Maximum deprotection contrast per logarithmic dose: margin comments on a wrong attempt

Lines W1 to W5 below are a wrong attempt to find the steepest point of the deprotection curve m = exp(−aEⁿ) on a logarithmic dose axis. They place it at m = 1/2, whereas it lies at m = 1/e. The first three comments set out the premises shared by the attempt and its repair.

PREMISES

Beside “m = exp(−aEⁿ)”. Let E be the local dose, counted in electrons per unit area, and m the fraction of protecting groups still on the polymer after the post-exposure bake. Let h be the local acid concentration divided by the initial concentration of acid generator. Three premises define the model. First, exposure produces h = bE with a constant b, and doses are kept within bE < 1. Second, during the bake the acid acts as a catalyst and is neither lost, quenched nor moved by diffusion. Third, deprotection is of first order in m and of order n > 0 in h, with rate constant k.

With τ running from 0 to the bake time t, the rate law is dm/dτ = −k hⁿ m, starting from m = 1. Because h stays fixed, separation of variables gives ln m = −k t hⁿ, that is

m = exp(−aEⁿ), with a = k t bⁿ.   (1)

Beside “contrast”. Contrast here means

S = |dm/d ln E| = E |dm/dE|.

Logarithms are natural, and ln E stands for the logarithm of E divided by a fixed reference dose, which drops out of the derivative. To first order, a relative increase δE/E of the dose lowers m by S δE/E.

Beside “threshold”. The setting is a model positive-tone electron-beam resist. Its developer removes the material where m is below m_th = 0.2 and leaves the rest. The assumed parameters are n = 2, b = 0.05 nm², k = 2 s⁻¹ and t = 60 s. Solving (1) for the dose that reaches the threshold gives

E_th = [ln(1/m_th)/a]^(1/n) = 2.32 electrons per nm².

THE WRONG ATTEMPT

W1. Differentiating (1) gives S = n a Eⁿ exp(−aEⁿ).

W2. Since aEⁿ = ln(1/m), this is S = n m ln(1/m).

W3 (wrong). Plotted against ln E, m is a smooth step from 1 down to 0, so it is steepest halfway down, at m = 1/2.

W4 (wrong). The largest contrast is therefore (n ln 2)/2 = 0.347 n. It is reached at the dose (ln 2/a)^(1/n), which is 1.52 electrons per nm² in the model resist.

W5 (wrong). The contrast at the threshold, 0.322 n, is already 92.9% of the maximum. The best threshold would be 1/2, and moving to it would gain 7.7%.

Beside W4. This answer is dimensionless, proportional to n, and free of k and t. None of these properties tests W3, because any fixed value of m inserted into W2 gives a result with all three.

THE SYMPTOM

Beside “largest”. Insert m = 1/4 into W2. The result is (n ln 4)/4 = (n ln 2)/2, so the supposed maximum turns up a second time, at another point of the curve. Now try a point between the two, m = 1/3. There S = (n ln 3)/3 = 0.366 n, which exceeds the supposed maximum. The inequality needs no decimals: (ln 3)/3 > (ln 2)/2 is equivalent to 2 ln 3 > 3 ln 2, and so to 9 > 8.

Beside (1), a check without differentiation. To go from m = 1/2 to m = 1/4, the product aEⁿ must double from ln 2 to 2 ln 2. That takes a step of (ln 2)/n in ln E, during which m drops by 1/4. The magnitude of the mean slope over the step is

(1/4)/[(ln 2)/n] = n/(4 ln 2) = 0.361 n.

A mean slope cannot exceed the largest slope in its interval, yet this one exceeds the 0.347 n of W4. The mean slope is found from (1) alone, so it refutes W4 without relying on W1 or W2.

THE FAULTY LINE

Beside W3. This is the faulty line; W1 and W2 are correct, and W4 and W5 inherit the fault. W3 would follow from a symmetry. If a half turn about its midpoint leaves a step unchanged, then S(m) = S(1 − m). If S also has a single maximum, that maximum must coincide with its own mirror image and so lie at m = 1/2.

Curve (1) lacks this symmetry. At m = 0.2 the contrast is 0.322 n, while at the mirror value m = 0.800 it is 0.179 n. The two ends of the step have different forms. At low dose 1 − m equals aEⁿ to first order, an exponential function of ln E. At high dose m vanishes as the exponential of an exponential of ln E.

Beside “halfway”. A different rate law does produce a symmetric step. If deprotection were of second order in m, so that dm/dτ = −k hⁿ m², integration would give m = 1/(1 + aEⁿ). The contrast would be n m(1 − m), with a maximum of n/4 at m = 1/2. The attempt thus takes a peak position that is valid for second-order kinetics and inserts it into the slope formula of first-order kinetics.

THE MENDED DERIVATION

In place of W3. The steepest point has to be found by differentiating the slope. Put

u = aEⁿ = ln(1/m), so that du/d ln E = n u.

Then m = exp(−u), and the chain rule gives

S = n u exp(−u) = n m ln(1/m).   (2)

A second differentiation gives

dS/d ln E = n² u (1 − u) exp(−u).   (3)

The right side is positive for 0 < u < 1 and negative for u > 1. Since u increases with dose, S rises to a single peak at u = 1 and falls beyond it. Writing E* for the dose at the peak,

S_max = n/e at m = 1/e, with E* = a^(−1/n) = 1/[b (kt)^(1/n)].   (4)

Here 1/e = 0.368. The dose E* lies within the premise bE < 1 provided that kt > 1; the model resist has kt = 120.

Beside “u = 1”. By (2), S is n times the product of u, which grows with dose, and m, which shrinks. Per unit of ln E, ln u rises by n and ln m falls by n u. The two changes cancel at u = 1. At the halfway point u = ln 2 = 0.693, so the growth still wins and the curve is still steepening. The single peak also explains the symptom: S has equal values at m = 1/4 and m = 1/2, so every m strictly between them gives more contrast than W4 allows.

The protected fraction m is varied in the plot, which shows S/n and therefore holds for every n, k, t and b. The first-order curve m ln(1/m) is lopsided: it lies above the level claimed in W4, (ln 2)/2 = 0.347, between m = 1/4 and m = 1/2, and reaches its maximum of 0.368 at m = 1/e. The second-order curve m(1 − m) is symmetric and does peak at m = 1/2, the position assumed in W3.

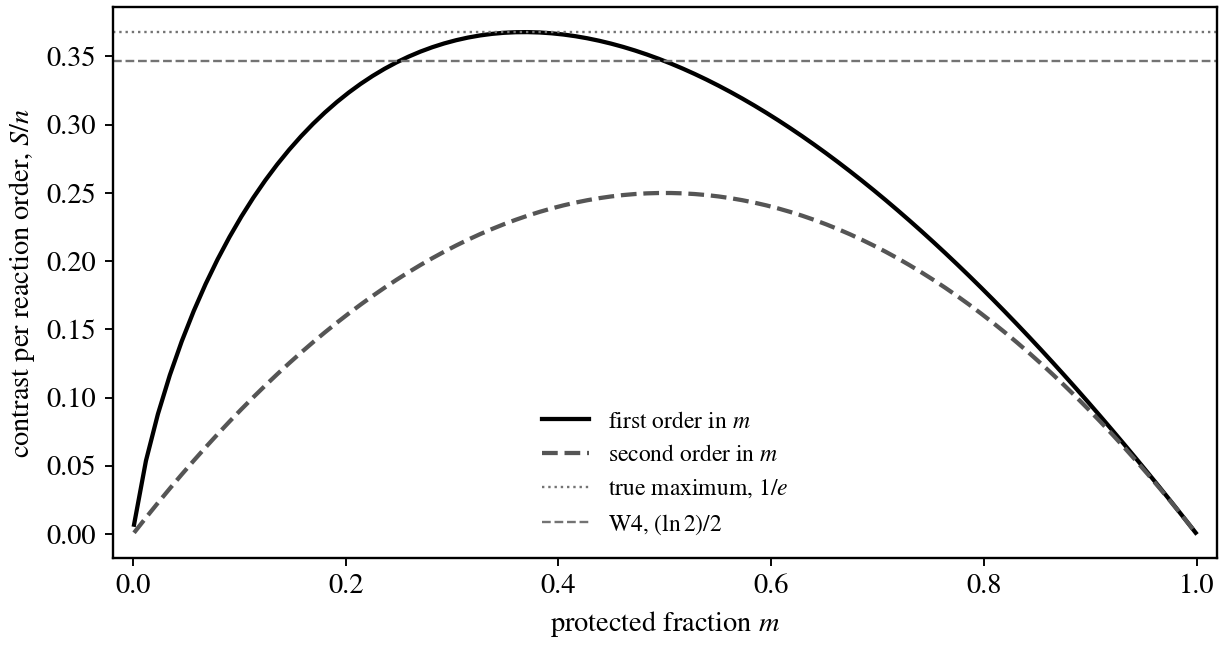

Beside (4), the role of k and t. In terms of E*, equation (1) reads

m = exp[−exp(n ln(E/E*))].

The constants k, t and b enter through E* and nowhere else. Changing them slides the curve along the ln E axis without changing its shape, so its largest slope stays n/e. Doubling the bake time multiplies E* by 2^(−1/n), taking it from 1.83 to 1.29 electrons per nm² in the model resist, and S_max is 0.736 in both cases. If k varies during the bake, the separation of variables replaces kt by the integral of k over τ, and the shape is again unchanged.

The threshold dose slides by the same factor as E*. By (2), the contrast at the threshold is n m_th ln(1/m_th), so no change of k or t brings the threshold closer to the peak. At fixed n, raising this contrast requires a different threshold.

Beside “per logarithmic dose”. The position 1/e belongs to the logarithmic axis. The slope per unit of dose is |dm/dE| = S/E, which is proportional to u^(1 − 1/n) exp(−u). For n > 1 its logarithmic derivative with respect to u, (1 − 1/n)/u − 1, vanishes at u = 1 − 1/n. On a linear dose axis the model resist is therefore steepest at m = 0.607.

Beside “h = bE”. To see what this premise contributes, replace it by the saturating law h = 1 − exp(−y), with y = bE. Then d ln h/d ln E = y/[exp(y) − 1], and the chain rule gives

S = n m ln(1/m) · y/[exp(y) − 1].

The last factor is below 1 for y > 0, because exp(y) − 1 > y. Under this law n/e is an upper bound, and the bake matters, since it sets the y at which a given m is reached. With the assumed parameters the factor at the threshold is 0.940, and it becomes 0.958 when the bake time is doubled. The remaining comments return to h = bE.

THE SIZE OF THE ERROR

Beside W4 and W5, corrected. The contrast at the threshold m_th = 0.2 is 0.644. It follows from W2 and is untouched by the slip. The quantities that refer to the peak change as follows in the model resist.

Protected fraction at the steepest point: wrong 1/2, mended 0.368.
Largest contrast: wrong 0.693, mended 0.736.
Dose at the steepest point, in electrons per nm²: wrong 1.52, mended 1.83.
That dose divided by E_th: wrong 0.656, mended 0.788.
Threshold contrast as a share of the maximum: wrong 92.9%, mended 87.5%.
Gain from the best choice of threshold: wrong 7.7%, mended 14.3%.

Beside the two peak heights. Their ratio, wrong to mended, is (e ln 2)/2 = 0.942, so the attempt is 5.8% too low for every n. The ratio of the two doses is (ln 2)^(1/n), which makes the dose 16.7% too low for n = 2.

The two errors are of different order in the displacement from the peak. Put w = ln u, so that the peak is at w = 0. Then

ln(E/E*) = w/n, and S/S_max = exp[1 + w − exp(w)] = 1 − w²/2 + …

The slip sets w = ln(ln 2) = −0.367. It enters the dose at first order and the height at second order.

Beside the gain. The available gain is S_max divided by the threshold contrast, minus 1. It measures the small gap between two contrasts, and the whole error in the peak height comes out of that gap. The attempt finds 0.537 of the true gain, about half, and this ratio is independent of n. Its advice to move the threshold to 1/2 carries the threshold past the peak and yields the same contrast as the shorter move to 1/4.

Beside (4), applied to a line edge. Let the beam expose the half-plane x < 0 with a Gaussian blur of assumed standard deviation σ = 20 nm, so that

E(x) = (E₀/2) erfc[x/(√2 σ)],

where erfc is the complementary error function and E₀ is the dose far inside the exposed region. Choose E₀ = 2E_th, which puts the developed edge at x = 0 and gives bE₀ = 0.232, within the premise bE < 1. At the edge the logarithmic slope of the dose is

g = |d ln E/dx| = √(2/π)/σ = 0.0399 nm⁻¹,

and the chain rule gives |dm/dx| = S g. An assumed local offset δm = 0.01 in the threshold then displaces the edge, to first order in δm, by

δx = δm/(S g).

For m_th = 0.2 this is 0.389 nm. Now let the threshold be chosen freely, with E₀ reset each time to keep the edge at x = 0, so that g stays the same. The wrong attempt puts the least displacement at 0.362 nm, for a threshold of 1/2, which is 6.1% too high. By (4), the least displacement is e δm/(n g) = 0.341 nm, and it is reached with the threshold at m = 1/e.